# Does the centre of a double-gate film stop responding to the gate?

**Question.** I have an undoped silicon film of thickness 50 nm at 300 K between two identical gates at the same voltage. I solve Poisson's equation with the electron charge alone. If I let the gate voltage $V_g$ grow without limit, do the potential and electron density at the centre of the film also grow without limit? If they have ceilings, what are they, and what replaces them in a cylindrical channel?

**Answer.** Both have finite ceilings. For film thickness $t$ and permittivity $\varepsilon$,

$$n_0<\frac{2\pi^2\varepsilon kT}{q^2t^2},\qquad \psi_0-V<\frac{kT}{q}\ln\!\left[\frac{2\pi^2\varepsilon kT}{q^2n_it^2}\right],$$

and both are approached as $V_g\to\infty$. For a cylinder of radius $R$ the density ceiling is $8\varepsilon kT/(q^2R^2)$. The derivation follows.

## Premises and conventions

- $q>0$ is the elementary charge. The film occupies $-t/2\le x\le t/2$, and the potential is symmetric, $\psi(-x)=\psi(x)$.
- The channel is long: the curvature of $\psi$ along the channel is dropped from Poisson's equation.
- The film has no dopant charge, and hole charge is dropped.
- Electrons are classical and obey Boltzmann statistics at every point. Their quasi-Fermi potential $V$ is constant across the film. The zero of $\psi$ is chosen so that
$$n=n_i\,e^{q(\psi-V)/kT}.$$
- Each gate oxide has thickness $t_{ox}$ and permittivity $\varepsilon_{ox}$. There is no charge in the oxide or at its interface with the film.
- $\Delta\phi$ is the constant work-function offset, so the voltage across the oxide is $V_g-\Delta\phi-\psi_s$, where $\psi_s=\psi(t/2)$.

The subscript 0 marks the centre: $\psi_0=\psi(0)$ and $n_0=n_ie^{q(\psi_0-V)/kT}$.

## Step 1: make Poisson's equation linear

The charge density is $-qn$, so $\psi''=qn/\varepsilon$. Define

$$u=\frac{q(\psi-\psi_0)}{kT},\qquad k_0^2=\frac{q^2n_0}{2\varepsilon kT}.$$

Since $n=n_0e^u$, Poisson's equation becomes

$$u''=2k_0^2e^u,\qquad u(0)=0,\quad u'(0)=0. \tag{1}$$

The second condition follows from symmetry. Multiply (1) by $u'$ and integrate from the centre:

$$u'^2=4k_0^2\,(e^u-1). \tag{2}$$

Now set $w=e^{-u/2}$. Differentiating twice gives

$$w''=-\tfrac12u''w+\tfrac14u'^2w.$$

Insert (1) and (2), using $e^u=1/w^2$:

$$w''=-\frac{k_0^2}{w}+k_0^2\left(\frac1w-w\right)=-k_0^2w.$$

This equation is linear. With $w(0)=1$ and $w'(0)=0$, its solution is $w=\cos k_0x$, hence

$$\psi(x)=\psi_0-\frac{2kT}{q}\ln\cos k_0x,\qquad n(x)=\frac{n_0}{\cos^2k_0x}. \tag{3}$$

## Step 2: a finite potential sets the bound

By definition $w=e^{-u/2}$ is positive wherever the potential is finite. The cosine must therefore stay positive from the centre to the surface. With

$$\beta=\frac{k_0t}{2},$$

this requires $0<\beta<\pi/2$. Solving the definitions of $\beta$ and $k_0$ for the density gives

$$n_0=\frac{8\varepsilon kT}{q^2t^2}\,\beta^2. \tag{4}$$

Putting $\beta<\pi/2$ into (4) yields

$$n_0<n_{\max}=\frac{2\pi^2\varepsilon kT}{q^2t^2}. \tag{5}$$

Since $\psi_0-V=(kT/q)\ln(n_0/n_i)$ and the logarithm is increasing,

$$\psi_0-V<\frac{kT}{q}\ln\frac{n_{\max}}{n_i}. \tag{6}$$

The density ceiling contains neither $n_i$ nor any oxide parameter. The potential ceiling contains $n_i$ through the logarithm.

## Step 3: the gate drives the film towards the bound

It remains to show that $\beta$ approaches $\pi/2$ as $V_g$ grows, rather than stopping at a smaller value. Continuity of the normal displacement at $x=t/2$ reads

$$\varepsilon_{ox}\frac{V_g-\Delta\phi-\psi_s}{t_{ox}}=\varepsilon\psi'(t/2).$$

From (3),

$$\psi_s=\psi_0-\frac{2kT}{q}\ln\cos\beta,\qquad \psi'(t/2)=\frac{4kT}{qt}\,\beta\tan\beta.$$

Write $U=V_g-\Delta\phi-V$ and $g=\varepsilon t_{ox}/(\varepsilon_{ox}t)$. Expressing $\psi_0$ through (4) gives

$$\frac{qU}{2kT}=\ln\beta-\ln\cos\beta+2g\,\beta\tan\beta+\ln\!\left[\frac2t\sqrt{\frac{2\varepsilon kT}{q^2n_i}}\right]. \tag{7}$$

On $0<\beta<\pi/2$ each of the three $\beta$-dependent terms on the right increases with $\beta$. Their sum runs from $-\infty$ at $\beta\to0$ to $+\infty$ at $\beta\to\pi/2$. Each $U$ therefore fixes one $\beta$, this $\beta$ rises with $U$, and

$$\beta\to\frac{\pi}{2}\quad\text{as}\quad V_g\to\infty\ \text{ at fixed } V.$$

Thus (5) and (6) are the least upper bounds: the centre values come arbitrarily close to them but do not reach them at finite $V_g$.

## Step 4: how the ceiling is approached

Let $\delta=\pi/2-\beta$, so that $\cos\beta=\sin\delta$ and $\tan\beta=\cot\delta$. Multiply (7) by $\delta$ and let $\delta\to0$. The logarithmic terms vanish because $\delta\ln\delta\to0$, while $\delta\cot\delta\to1$. What remains is

$$\frac{qU\delta}{2kT}\to\pi g,\qquad\text{so}\qquad \delta\sim\frac{2\pi g\,kT}{qU}.$$

Equation (4) gives $n_0/n_{\max}=(1-2\delta/\pi)^2$, and therefore

$$1-\frac{n_0}{n_{\max}}\sim\frac{4\delta}{\pi}\sim\frac{8g\,kT}{qU}. \tag{8}$$

The relative gap to the density ceiling closes as $1/U$.

## Where the added electrons go

The total electron number per gate area does not saturate. Integrating (3) across the film gives

$$N=\int_{-t/2}^{t/2}\frac{n_0\,dx}{\cos^2k_0x}=n_0t\,\frac{\tan\beta}{\beta}. \tag{9}$$

As $\beta\to\pi/2$, $n_0$ stays finite while $\tan\beta$ diverges, so $N\to\infty$. At any fixed interior point $|x|<t/2$, however, $k_0x$ tends to $\pi x/t$, and (3) gives the finite limit

$$n(x)\to\frac{n_{\max}}{\cos^2(\pi x/t)}.$$

The unbounded part of the charge therefore gathers at the two surfaces. Its field bends the potential there, while the centre potential levels off.

## The cylindrical channel

Keep the same premises, with $\psi$ depending on the radius $r$ alone and regular on the axis. The subscript 0 now marks the axis. With $\kappa^2=q^2n_0/(\varepsilon kT)$, Poisson's equation is

$$\frac1r(ru')'=\kappa^2e^u,\qquad u(0)=0,\quad u'(0)=0.$$

Set $p=ru'$, so that $p'=\kappa^2re^u$. Multiplying by $p$ gives

$$pp'=\kappa^2r^2e^uu'=(\kappa^2r^2e^u)'-2\kappa^2re^u=(\kappa^2r^2e^u)'-2p'.$$

Integrate from the axis, where $p=0$:

$$\tfrac12p^2+2p=\kappa^2r^2e^u=rp'. \tag{10}$$

Again let $w=e^{-u/2}$. Then $w'/r=-pw/(2r^2)$, and

$$\left(\frac{w'}r\right)'=\frac{w}{2r^3}\left(-rp'+\tfrac12p^2+2p\right)=0$$

by (10). So $w'/r$ is constant. Near the axis $p=\kappa^2r^2/2$ to leading order, which fixes the constant at $-\kappa^2/4$. Hence

$$w=1-\frac{\kappa^2r^2}{8},\qquad u=-2\ln\!\left(1-\frac{\kappa^2r^2}{8}\right).$$

A finite potential up to $r=R$ requires $s=\kappa^2R^2/8<1$, that is,

$$n_0<\frac{8\varepsilon kT}{q^2R^2},\qquad \psi_0-V<\frac{kT}{q}\ln\!\left[\frac{8\varepsilon kT}{q^2n_iR^2}\right]. \tag{11}$$

For a coaxial oxide of thickness $t_{ox}$, Gauss's law gives an oxide voltage $(\varepsilon/\varepsilon_{ox})R\psi'(R)\ln(1+t_{ox}/R)$. Since $Ru'(R)=4s/(1-s)$, the gate condition is

$$\frac{qU}{kT}=\ln\frac{8\varepsilon kT\,s}{q^2n_iR^2}-2\ln(1-s)+\frac{4\varepsilon}{\varepsilon_{ox}}\ln\!\left(1+\frac{t_{ox}}R\right)\frac{s}{1-s}.$$

The right side increases from $-\infty$ to $+\infty$ on $0<s<1$. Therefore $s\to1$ as $V_g\to\infty$, and the bounds (11) are approached too.

## Numbers for the silicon film

Take $t=$ 50 nm, $T=$ 300 K and the compiled static dielectric constant of silicon, 11.7 (Ioffe Institute). Equation (5) gives

$n_{\max}=$ 1.32 × 10¹⁷ cm⁻³.

For the potential, the model uses an assumed intrinsic density $n_i=$ 1 × 10¹⁰ cm⁻³. Equation (6) then gives

$(\psi_0-V)_{\max}=$ 0.424 V.

To follow the approach, assume an oxide with $t_{ox}=$ 2 nm and relative permittivity 3.9. Solving (7) for four values of $U=V_g-\Delta\phi-V$ gives the model's response:

| $U$ (V) | $\beta$ | $n_0$ (cm⁻³) | $\psi_0-V$ (V) | $\psi_s-V$ (V) |
|---|---|---|---|---|
| 0.3 | 0.141 | 1.06 × 10¹⁵ | 0.299 | 0.300 |
| 0.4 | 0.677 | 2.45 × 10¹⁶ | 0.380 | 0.393 |
| 0.5 | 1.20 | 7.67 × 10¹⁶ | 0.410 | 0.462 |
| 0.7 | 1.46 | 1.14 × 10¹⁷ | 0.420 | 0.535 |

Between the last two rows $U$ rises by 200 mV. The surface potential rises by 72.7 mV and the centre potential by 10.3 mV. In the last row the centre density has reached 86.6 % of its ceiling.

The potentials $\psi_s-V$ at the surface and $\psi_0-V$ at the centre are plotted against $U$ for the same film and oxide, with $t=$ 50 nm, $T=$ 300 K and $t_{ox}=$ 2 nm held fixed. At low $U$ the two curves nearly coincide; they then separate, the centre levelling off just below its ceiling of 0.424 V while the surface potential keeps rising.

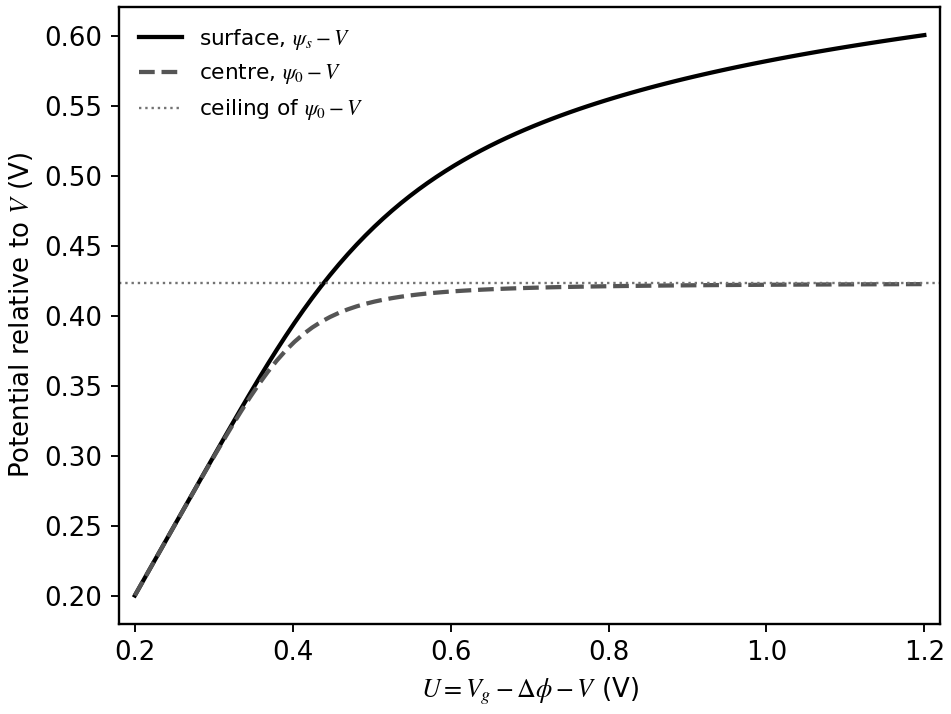

